Hydrogen passivation of Mg acceptors at the growth temperature: an inverse problem

Problem

Five layers of In0.05Ga0.95N:Mg are grown at T = 1100 K under different H₂ partial pressures P. For each, the ratio r of a hydrogen reading to a magnesium reading is recorded. Their relative sensitivity c is unknown and common to all layers:

r = c f,  f = [H]/N_A,

with N_A the Mg concentration and f the passivation fraction. The data are made for the exercise and rounded; what is inferred describes a model layer.

Layer | N_A (cm⁻³) | P (kPa) | r
1 | 10¹⁸ | 0.10 | 0.35
2 | 10¹⁸ | 0.60 | 0.59
3 | 10¹⁸ | 3.0 | 0.86
4 | 10¹⁸ | 16 | 1.02
5 | 3 × 10¹⁸ | 5.0 | 0.93

Each ln r has an independent error of zero mean and standard deviation ε = 0.03. T and P carry no random error. From layers 1–4 find c and the equilibrium constant K of hydrogen uptake, with their errors. Then predict layer 5.

Model

Premises:
• The layer is in equilibrium with an ideal gas at T and keeps its hydrogen on cooling.
• Every Mg atom is an ionised acceptor. Hydrogen dissolves as isolated H⁺; neutral Mg–H pairs are excluded.
• Holes (concentration p) are nondegenerate, and H⁺ is dilute.
• Holes and H⁺ balance the acceptor charge; electrons and other charged defects are excluded.

The reaction is ½ H₂ + h⁺ ⇌ H⁺. Refer both dissolved species to one standard concentration C° and the gas to P° = 100 kPa:

μ(h⁺) = μ°(h⁺) + k_BT ln(p/C°),
μ(H⁺) = μ°(H⁺) + k_BT ln([H⁺]/C°),
μ(H₂) = μ°(H₂) + k_BT ln(P/P°).

In the equilibrium condition μ(H⁺) = μ(h⁺) + ½ μ(H₂), C° cancels:

[H⁺]/p = K s,  s = √(P/P°),  K = exp(−ΔG°/k_BT),

where ΔG° = μ°(H⁺) − μ°(h⁺) − ½ μ°(H₂). Neutrality, p + [H⁺] = N_A, gives p = N_A/(1 + Ks) and

f = Ks/(1 + Ks).  (1)

N_A has dropped out. Half the holes are replaced by H⁺ at P½ = P°/K². Differentiating (1),

∂ ln f/∂ ln K = 1 − f.  (2)

Inversion

Rearranged, r = c f reads r/s + Kr = cK. Equating the left sides for layers 1 and 4 gives a starting value:

K₀ = (r₁/s₁ − r₄/s₄)/(r₄ − r₁) = 12.7.

To use all m = 4 layers, put dᵢ = ln(rᵢ/fᵢ), with fᵢ from (1), and minimise

χ² = Σ (dᵢ − ln c)²/ε².

Let ⟨ ⟩ denote the mean over these layers. The derivative with respect to ln c vanishes for ln c = ⟨d⟩. By (2), the derivative with respect to ln K vanishes for Σ (1 − fᵢ)(dᵢ − ⟨d⟩) = 0, that is

Σ (fᵢ − ⟨f⟩) dᵢ = 0.  (3)

The numerical root near K₀ is K = 12.4, and then c = 1.23.

Layer | fitted f | fitted r | residual (dᵢ − ln c)/ε
1 | 0.281 | 0.347 | 0.29
2 | 0.489 | 0.604 | -0.78
3 | 0.682 | 0.842 | 0.72
4 | 0.832 | 1.027 | -0.23

The minimum is χ² = 1.26, with two degrees of freedom.

Propagation of errors

Displace data lying on the fitted curve by δᵢ = δ ln rᵢ and work to first order. By (2), dᵢ changes by δᵢ − (1 − fᵢ) δ ln K. The change of the factors fᵢ − ⟨f⟩ in (3) drops out, since they sum to zero and the undisplaced dᵢ are equal. With S = Σ (fᵢ − ⟨f⟩)²,

δ ln K = −Σ (fᵢ − ⟨f⟩) δᵢ/S,
δ ln c = ⟨δ⟩ − (1 − ⟨f⟩) δ ln K.

The weights in δ ln K sum to zero, so δ ln K is uncorrelated with ⟨δ⟩, whose variance is ε²/m. The standard deviations σ_K of ln K and σ_c of ln c, and their correlation coefficient ρ, follow:

σ_K = ε/√S,
σ_c = ε √[1/m + (1 − ⟨f⟩)²/S],
ρ = −(1 − ⟨f⟩) σ_K/σ_c.

Here ⟨f⟩ = 0.571 and S = 0.171, so σ_K = 0.073, σ_c = 0.035 and ρ = -0.90. The error of ΔG° is k_BT σ_K, and the relative error of P½ is 2σ_K. With one standard deviation:

K = 12.4 ± 0.9,
c = 1.23 ± 0.04,
ΔG° = (-0.238 ± 0.007) eV,
P½ = (0.65 ± 0.09) kPa.

Consequences:
• ln c lies more than five standard deviations above zero, so r overstates the passivation fraction.
• The spread of f sets the precision of K. Layers 1 and 4 supply 89 % of S. At a single pressure S = 0, and K cannot be separated from c.
• Since 0 < fᵢ < 1, Σ fᵢ² < m⟨f⟩ and S < m⟨f⟩(1 − ⟨f⟩) ≤ m/4. Hence σ_K > 2ε/√m = 0.030 for any choice of four pressures.
• A common factor in all r passes into c and leaves K unchanged. A common factor λ in all P turns K into K/√λ and leaves c and the fitted fᵢ unchanged.

Prediction for layer 5

Equation (1) gives f₅, and by (2) its error is f₅(1 − f₅)σ_K:

f₅ = 0.734 ± 0.014.

The predicted reading is c f₅ = 0.907. Its logarithm shifts by ⟨δ⟩ − (f₅ − ⟨f⟩) δ ln K. Adding the variance ε² of the new reading, the difference ln(r₅/(c f₅)) has the standard deviation

σ₅ = ε √[1 + 1/m + (f₅ − ⟨f⟩)²/S] = 0.036.

The difference is 0.025, less than σ₅. At 3 times the Mg concentration, layer 5 thus agrees with a passivation fraction independent of N_A.

The prediction for layer 5 is read off the curve r = c f fitted to layers 1–4, plotted here against P with the five readings and with f from (1), for K = 12.4 and c = 1.23 at T = 1100 K. The reading of layer 5, which took no part in the fit, lies close to the curve. The fraction f passes through ½ at P½ = 0.65 kPa and tends to 1 at high pressure, while r lies above it by the factor c and tends to c.

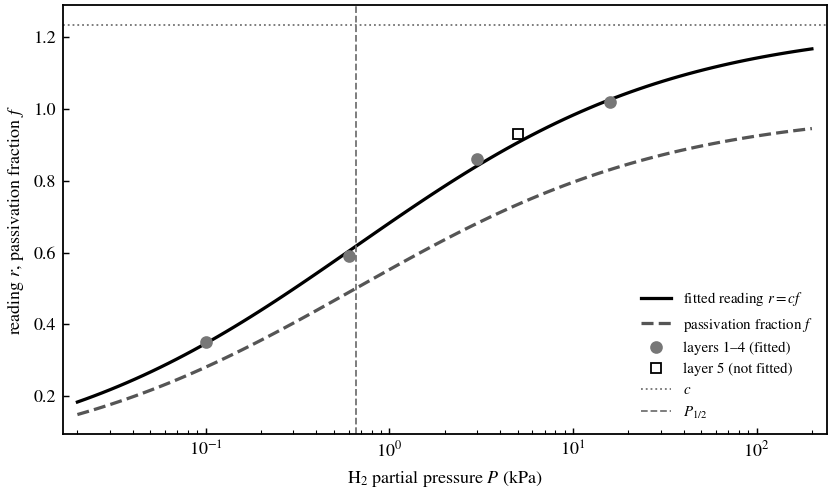

